\section*{Largest abrasive that ploughs only the softened surface layer}

\subsection*{Statement}

A rigid sphere of diameter $d$ slides on a softened layer of thickness $t$ and hardness $H_s$. A fully yielding pad of hardness $H_p$ presses it down. With
\begin{equation}
\eta=\frac{H_p}{H_s},\qquad 0<\eta<\frac12 ,
\end{equation}
the sphere stays within the layer if and only if
\begin{equation}
d<d_{\mathrm{sph}}=\frac{t}{\eta}\left(1+\sqrt{1-2\eta}\right).
\end{equation}
For $\eta\to0$ at fixed $t$, the ratio of this limit to
\begin{equation}
d_{\mathrm{par}}=\frac{2t}{\eta}=\frac{2tH_s}{H_p}
\end{equation}
tends to 1. The simple rule $d<2tH_s/H_p$ is therefore the shallow-contact form of the sphere criterion. It holds without approximation for a particle of diameter $d$ with the parabolic underside $z=r^2/d$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Hardness is the normal pressure on a yielding contact. Shear tractions contribute no vertical force.
\item The pad yields over the whole upper side of the particle, whose projected area is $\pi d^2/4$. It exerts no force on the underside.
\item The layer is rigid and perfectly plastic, without pile-up or elastic recovery. Its hardness is uniform down to the depth $t$.
\item The particle slides steadily without turning. The groove behind it has the shape of its underside, so the layer supports the leading half of the contact alone.
\item The depth $\delta$ is measured from the undisturbed surface to the lowest point of the particle. The particle enters from above and stops at the first depth where the vertical forces balance. It stays within the layer when $\delta<t$.
\end{enumerate}

A uniform normal pressure on a curved surface gives a vertical force equal to the pressure times the projected area. The pad load is therefore
\begin{equation}
F=\frac{\pi d^2}{4}H_p .
\end{equation}

\subsection*{The parabolic particle}

Let the particle have a circular outline of diameter $d$ seen from above, and let its underside have the height profile
\begin{equation}
z(r)=\frac{r^2}{d},\qquad 0\le r\le\frac d2 .
\end{equation}
The radius of curvature at its lowest point is $1/z''(0)=d/2$, the same as for the sphere. At depth $\delta$ the contact radius $a$ satisfies $z(a)=\delta$, so $a^2=d\delta$. The leading half of the contact has the projected area $\pi a^2/2$, and the layer supplies the upward force
\begin{equation}
F_s=\frac{\pi d\,\delta}{2}H_s .
\end{equation}
Setting $F_s=F$ gives one linear equation for the single coordinate, with the solution
\begin{equation}
\delta_{\mathrm{par}}=\frac{d}{2}\,\frac{H_p}{H_s}=\frac{\eta d}{2}.
\end{equation}
The contact radius is then $a=d\sqrt{\eta/2}$. It is smaller than $d/2$ because $\eta<1/2$, so the contact lies on the parabolic underside. The condition $\delta_{\mathrm{par}}<t$ is the rule
\begin{equation}
d<\frac{2tH_s}{H_p}.
\end{equation}

The load grows as $d^2$, whereas the support at the fixed depth $t$ grows as $d$. This difference produces a largest permitted diameter. For $d>d_{\mathrm{par}}$ the layer carries the fraction
\begin{equation}
\frac{F_s(\delta=t)}{F}=\frac{2t}{\eta d}=\frac{d_{\mathrm{par}}}{d}<1
\end{equation}
of the load when the lowest point reaches the underlying solid. The underlying solid must carry the rest.

Sliding halves the limit. At rest, with the same pressure $H_s$ on the full contact disc, the support is $\pi d\delta H_s$, the depth is $\eta d/4$ and the limit is $4tH_s/H_p$. A particle with $2t/\eta<d<4t/\eta$ thus rests within the layer but breaks through it when it slides.

\subsection*{Proof for the sphere}

For a sphere at depth $\delta\le d/2$ the contact radius obeys $a^2=\delta(d-\delta)$. The force balance becomes
\begin{equation}
\frac{\pi d^2}{4}H_p=\frac{\pi}{2}\,\delta(d-\delta)H_s,
\qquad\text{or}\qquad
\delta(d-\delta)=\frac{\eta d^2}{2}.
\end{equation}
The left side of the second form rises from 0 to $d^2/4$ as $\delta$ goes from 0 to $d/2$. For $\eta<1/2$ there is one solution in this interval,
\begin{equation}
\delta_{\mathrm{sph}}=\frac d2\left(1-\sqrt{1-2\eta}\right).
\end{equation}
This depth is proportional to $d$, so $\delta_{\mathrm{sph}}<t$ is equivalent to
\begin{equation}
d<\frac{2t}{1-\sqrt{1-2\eta}}
=\frac{t}{\eta}\left(1+\sqrt{1-2\eta}\right),
\end{equation}
where the last step uses $(1-\sqrt{1-2\eta})(1+\sqrt{1-2\eta})=2\eta$. This proves the statement.

\subsection*{Comparison of the two limits}

Subtraction and the same product give
\begin{equation}
d_{\mathrm{par}}-d_{\mathrm{sph}}
=\frac{t}{\eta}\left(1-\sqrt{1-2\eta}\right)
=\frac{2t}{1+\sqrt{1-2\eta}} .
\end{equation}
Since the square root lies between 0 and 1,
\begin{equation}
t<d_{\mathrm{par}}-d_{\mathrm{sph}}<2t .
\end{equation}
The simple rule therefore overestimates the limiting diameter of a sphere by more than one and less than two layer thicknesses. The reason is geometric: at equal depth the sphere has $a^2=d\delta-\delta^2$ instead of $d\delta$, hence less support, and it must sink deeper to carry the same load.

How closely does the simple rule follow the sphere criterion as the pad hardness approaches half the layer hardness? The plot shows both limiting diameters, divided by the layer thickness $t$, against $\eta$. The curves nearly coincide at small $\eta$ and separate as $\eta$ grows, until near $\eta=1/2$ the sphere limit is only about half the parabolic one.

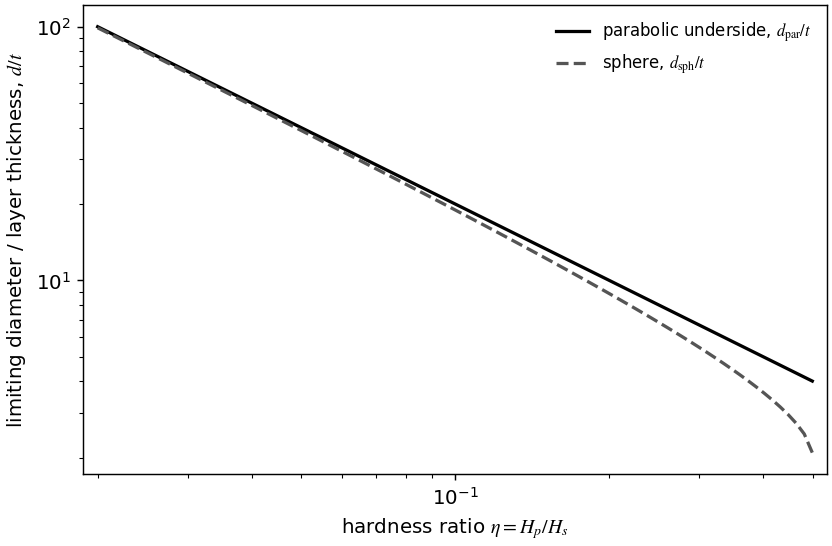

\subsection*{Numbers for a hydrated layer on silicon dioxide}

Consider a model hydrated layer of thickness 2 nm on silicon dioxide, with an assumed layer hardness of 1 GPa and an assumed pad hardness of 50 MPa. Then $\eta=$ 0.0500, and the limits are
\begin{itemize}
\item parabolic underside: $d_{\mathrm{par}}=$ 80 nm;
\item sphere: $d_{\mathrm{sph}}=$ 77.9 nm.
\end{itemize}
They differ by 2.05 nm, which is 1.03 layer thicknesses and 2.63 percent of the sphere limit.

Three diameters show the two criteria at work. The depths in the table are those that balance the load in material of hardness $H_s$; a value above $t$ means that the particle reaches the oxide.

\begin{center}
\begin{tabular}{cccl}
$d$ (nm) & $\delta_{\mathrm{par}}$ (nm) & $\delta_{\mathrm{sph}}$ (nm) & Outcome\\
\hline
60 & 1.50 & 1.54 & both stay within the layer\\
79 & 1.98 & 2.03 & the sphere alone reaches the oxide\\
100 & 2.50 & 2.57 & both reach the oxide
\end{tabular}
\end{center}

The middle diameter lies between the two limits, so the simple rule admits a sphere that the full criterion rejects. For the largest diameter, the layer under the parabolic particle carries 80 percent of the load when the lowest point reaches the oxide. At rest the same particle would sink to 1.25 nm and remain within the layer.